\section*{Ether drift in a trimethylgallium bubbler}

\textbf{Student:} A bubbler holds liquid trimethylgallium with a trace of diethyl ether. Suppose the ether is the more volatile of the two. Then it leaves preferentially, so the vapour must get dirtier as the liquid is used.

\textbf{Lecturer:} The vapour starts dirtier than the liquid and then gets cleaner, because ether that has left is missing from the liquid that supplies the next portion of vapour. A mole balance will show it. Let $n_E$ and $n_G$ be the moles of ether and trimethylgallium in the liquid, and define
\begin{equation}
X=\frac{n_E}{n_G},\qquad x=\frac{n_E}{n_E+n_G}=\frac{X}{1+X}.
\label{eq:liquid}
\end{equation}
For the vapour, let $y$ be the mole fraction of ether among the ether and trimethylgallium molecules, with the carrier gas left out of the count. The corresponding mole ratio is $Y=y/(1-y)$. A subscript 0 marks the fresh charge.

\textbf{Student:} And what do you assume?

\textbf{Lecturer:} Four things.
\begin{enumerate}
\item The liquid is well mixed, and the gas leaves in equilibrium with it at constant temperature and total pressure.
\item Nothing is refilled and nothing reacts irreversibly. Whatever the liquid loses goes out with the gas, so the small stock of vapour above the liquid is not counted.
\item The relative volatility $\alpha>0$ is constant:
\begin{equation}
\alpha=\frac{y/(1-y)}{x/(1-x)}=\frac{Y}{X}.
\label{eq:alpha}
\end{equation}
\item The ether is dilute. This means the limit $x_0\to0$ at a fixed used fraction $f<1$, where $f$ is the fraction of all moles of the initial liquid that has left.
\end{enumerate}

\textbf{Student:} You have no carrier flow in that list. Surely a faster flow strips the ether faster.

\textbf{Lecturer:} It strips both components faster. Let $F$ be the molar flow of carrier at the outlet, $P$ the total pressure, and $p_E$, $p_G$ the partial pressures. Molar flows in one gas stream are proportional to partial pressures, so
\begin{equation}
-\frac{dn_E}{dt}=\frac{F\,p_E}{P-p_E-p_G},\qquad
-\frac{dn_G}{dt}=\frac{F\,p_G}{P-p_E-p_G}.
\label{eq:flows}
\end{equation}
Divide the first equation by the second. The flow, the denominator and the minus signs cancel:
\begin{equation}
\frac{dn_E}{dn_G}=\frac{p_E}{p_G}=Y=\alpha\,\frac{n_E}{n_G}.
\label{eq:ode}
\end{equation}
The flow sets how quickly the path is travelled. The path itself, $n_E$ as a function of $n_G$, does not contain $F$, even if $F$ changes with time, as long as the first premise holds.

\textbf{Student:} Then separate the variables.

\textbf{Lecturer:} Dividing by $n_E$ and integrating from the fresh charge gives
\begin{equation}
\int_{n_{E0}}^{n_E}\frac{dn}{n}=\alpha\int_{n_{G0}}^{n_G}\frac{dn}{n}
\quad\Longrightarrow\quad
n_E=n_{E0}\left(\frac{n_G}{n_{G0}}\right)^{\alpha}.
\label{eq:inventory}
\end{equation}
Write $u=n_G/n_{G0}$ for the fraction of trimethylgallium that remains. Dividing (\ref{eq:inventory}) by $n_G=u\,n_{G0}$ and then using (\ref{eq:alpha}) gives
\begin{equation}
X=X_0\,u^{\alpha-1},\qquad Y=\alpha X_0\,u^{\alpha-1}.
\label{eq:ratio}
\end{equation}
So far the fourth premise has not been used.

\textbf{Student:} But you promised mole fractions and the used fraction of the whole liquid. You can't just swap $u$ for $1-f$.

\textbf{Lecturer:} Not before taking the limit. By definition $1-f=(n_G+n_E)/(n_{G0}+n_{E0})$. Dividing numerator and denominator by $n_{G0}$ and inserting (\ref{eq:inventory}) gives
\begin{equation}
u+X_0u^{\alpha}=(1-f)(1+X_0).
\label{eq:exactf}
\end{equation}
Since $0\le u\le1$, the second term on the left lies between 0 and $X_0$. As $X_0\to0$ it vanishes, and $u\to1-f$. With $f<1$ fixed, $u^{\alpha-1}$ then tends to the finite number $(1-f)^{\alpha-1}$, so $X$ and $Y$ both tend to zero. Hence $x/X$, $y/Y$ and $x_0/X_0$ all tend to 1, and to leading order in $x_0$
\begin{equation}
x=x_0(1-f)^{\alpha-1},\qquad
y=\alpha x_0(1-f)^{\alpha-1}.
\label{eq:rayleigh}
\end{equation}
This is the Rayleigh law for the bubbler.

\textbf{Student:} Where is the answer to my first objection?

\textbf{Lecturer:} In the logarithmic slope of (\ref{eq:rayleigh}):
\begin{equation}
\frac{d\ln y}{df}=\frac{1-\alpha}{1-f}.
\label{eq:slope}
\end{equation}
For $\alpha>1$ the vapour starts at $\alpha x_0$, above $x_0$, and fades. For $\alpha<1$ it starts below $x_0$ and builds up. For $\alpha=1$ it stays at $x_0$. If you call an impurity ``heavy'' here, the word has to mean $\alpha<1$; molar mass does not appear in the law.

\textbf{Student:} For $\alpha<1$ the formula diverges as $f\to1$. Where would all that ether come from?

\textbf{Lecturer:} From nowhere: the amount of ether falls throughout. In the dilute limit (\ref{eq:inventory}) reads $n_E=n_{E0}(1-f)^{\alpha}$, which decreases for every $\alpha>0$. The mole fraction rises because the trimethylgallium falls faster. The divergence lies outside the fourth premise, which keeps $f$ fixed below 1 while $x_0$ becomes small.

\textbf{Student:} Can you show that the vapour formula conserves ether?

\textbf{Lecturer:} Add up what has left. Per mole of initial liquid, the step $df'$ carries away $y(f')\,df'$ moles of ether:
\begin{equation}
\int_0^f \alpha x_0(1-f')^{\alpha-1}\,df'
=x_0\left[1-(1-f)^{\alpha}\right].
\label{eq:balance}
\end{equation}
The right side is the initial ether minus the ether still in the liquid, as it should be.

\textbf{Student:} So a vapour that starts above $x_0$ must later pass below it?

\textbf{Lecturer:} Yes, and you can find the crossing. Setting $y=x_0$ in (\ref{eq:rayleigh}) gives $(1-f)^{\alpha-1}=1/\alpha$, so for $\alpha\ne1$
\begin{equation}
f_{\times}=1-\alpha^{1/(1-\alpha)}.
\label{eq:cross}
\end{equation}
The power lies between 0 and 1 on both sides of $\alpha=1$: for $\alpha>1$ the base exceeds 1 and the exponent is negative, and for $\alpha<1$ the base is below 1 and the exponent is positive. The crossing therefore falls within the life of the charge.

\textbf{Student:} Here is my real complaint. Ether has an oxygen lone pair, and gallium in trimethylgallium can accept one. If they bind, your constant $\alpha$ is finished.

\textbf{Lecturer:} Let us put reversible binding into the model and see. Let $n_f$ be the free ether and $n_b$ the ether bound in a one-to-one complex, so $n_E=n_f+n_b$. The count $n_G$ includes bound trimethylgallium. Assume that binding equilibrates quickly compared with withdrawal, and that the complex does not enter the vapour. In the dilute limit the activity of trimethylgallium tends to that of the pure liquid, and the activity coefficients of the two solutes tend to constants. The law of mass action then fixes the ratio
\begin{equation}
\frac{n_b}{n_f}=K,\qquad n_f=\frac{n_E}{1+K}.
\label{eq:binding}
\end{equation}
Henry's law for the free ether is $p_E=H\,n_f/n_G$, with $H$ constant at fixed temperature and pressure. Raoult's law for the solvent gives $p_G\to p_G^{*}$, its vapour pressure over the pure liquid. Therefore
\begin{equation}
\alpha=\frac{p_E/p_G}{n_E/n_G}=\frac{\alpha_f}{1+K},
\qquad \alpha_f=\frac{H}{p_G^{*}}.
\label{eq:effective}
\end{equation}
So $\alpha$ survives as a constant, with a smaller value.

\textbf{Student:} Small enough to reverse the drift?

\textbf{Lecturer:} If $K>\alpha_f-1$, then $\alpha<1$ and the ether builds up, even when free ether is more volatile than the solvent. If $K<\alpha_f-1$, it fades.

\textbf{Student:} Give me numbers, then.

\textbf{Lecturer:} Take a model charge with $x_0$ equal to 2 parts per million (ppm) of ether, and an assumed free-ether volatility $\alpha_f=5$. Compare two assumed binding ratios: weak binding with $K=1$ and strong binding with $K=9$. Equation (\ref{eq:effective}) gives $\alpha=2.50$ and $\alpha=0.500$ respectively. The vapour fraction $y$ follows from (\ref{eq:rayleigh}):

\begin{center}
\begin{tabular}{ccc}
\hline
Used fraction $f$ & $y$, weak binding (ppm) & $y$, strong binding (ppm)\\
\hline
0 & 5 & 1\\
0.5 & 1.77 & 1.41\\
0.9 & 0.158 & 3.16\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} The same ether in the same liquid, and the columns run in opposite directions. When do they pass the original 2 ppm?

\textbf{Lecturer:} By (\ref{eq:cross}), at $f_{\times}=0.457$ for weak binding, going down, and at $f_{\times}=0.750$ for strong binding, going up. At $f=0.9$ the liquid still holds 0.316\% of its initial ether in the weak case and 31.6\% in the strong case.

From what used fraction on does the strongly bound ether give the dirtier vapour? The plot shows $y$ from (\ref{eq:rayleigh}) against $f$ for $K=1$ (weak) and $K=9$ (strong), with $x_0$ fixed at 2 ppm and $\alpha_f$ at 5. The curves meet at $f=0.553$, between their two crossings of the $x_0$ line; beyond that point the strong-binding curve lies on top and climbs ever more steeply, while the weak-binding curve flattens towards zero.

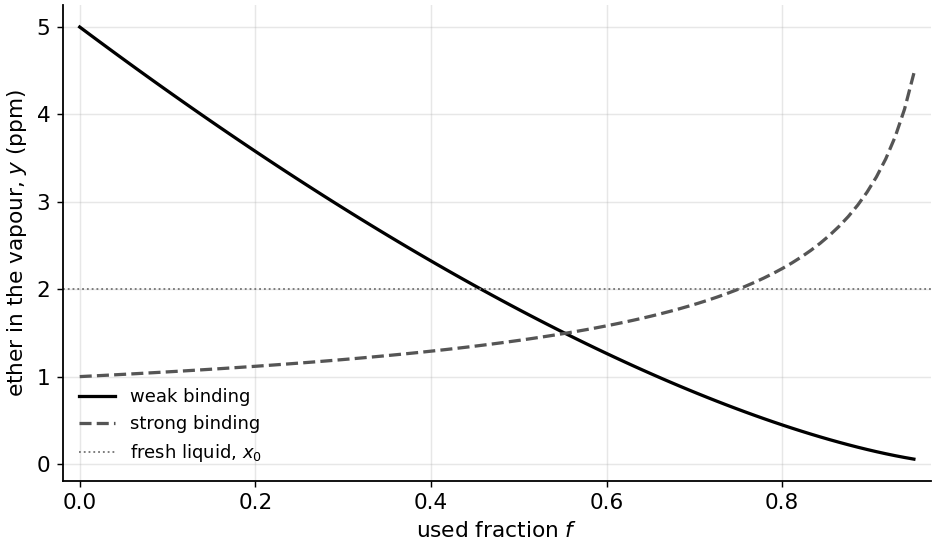

\textbf{Student:} And the dilute limit? You used it at a finite $x_0$.

\textbf{Lecturer:} Keep the same constant $\alpha$, solve (\ref{eq:exactf}) numerically for $u$ at $f=0.9$, and convert $Y$ from (\ref{eq:ratio}) into $y=Y/(1+Y)$. The result is 0.158 ppm for weak binding and 3.16 ppm for strong binding, which reproduces the last row of the table. These values belong to the model with its assumed $\alpha_f$ and $K$: in it, weakly bound ether contaminates the start of the charge most, and strongly bound ether the end.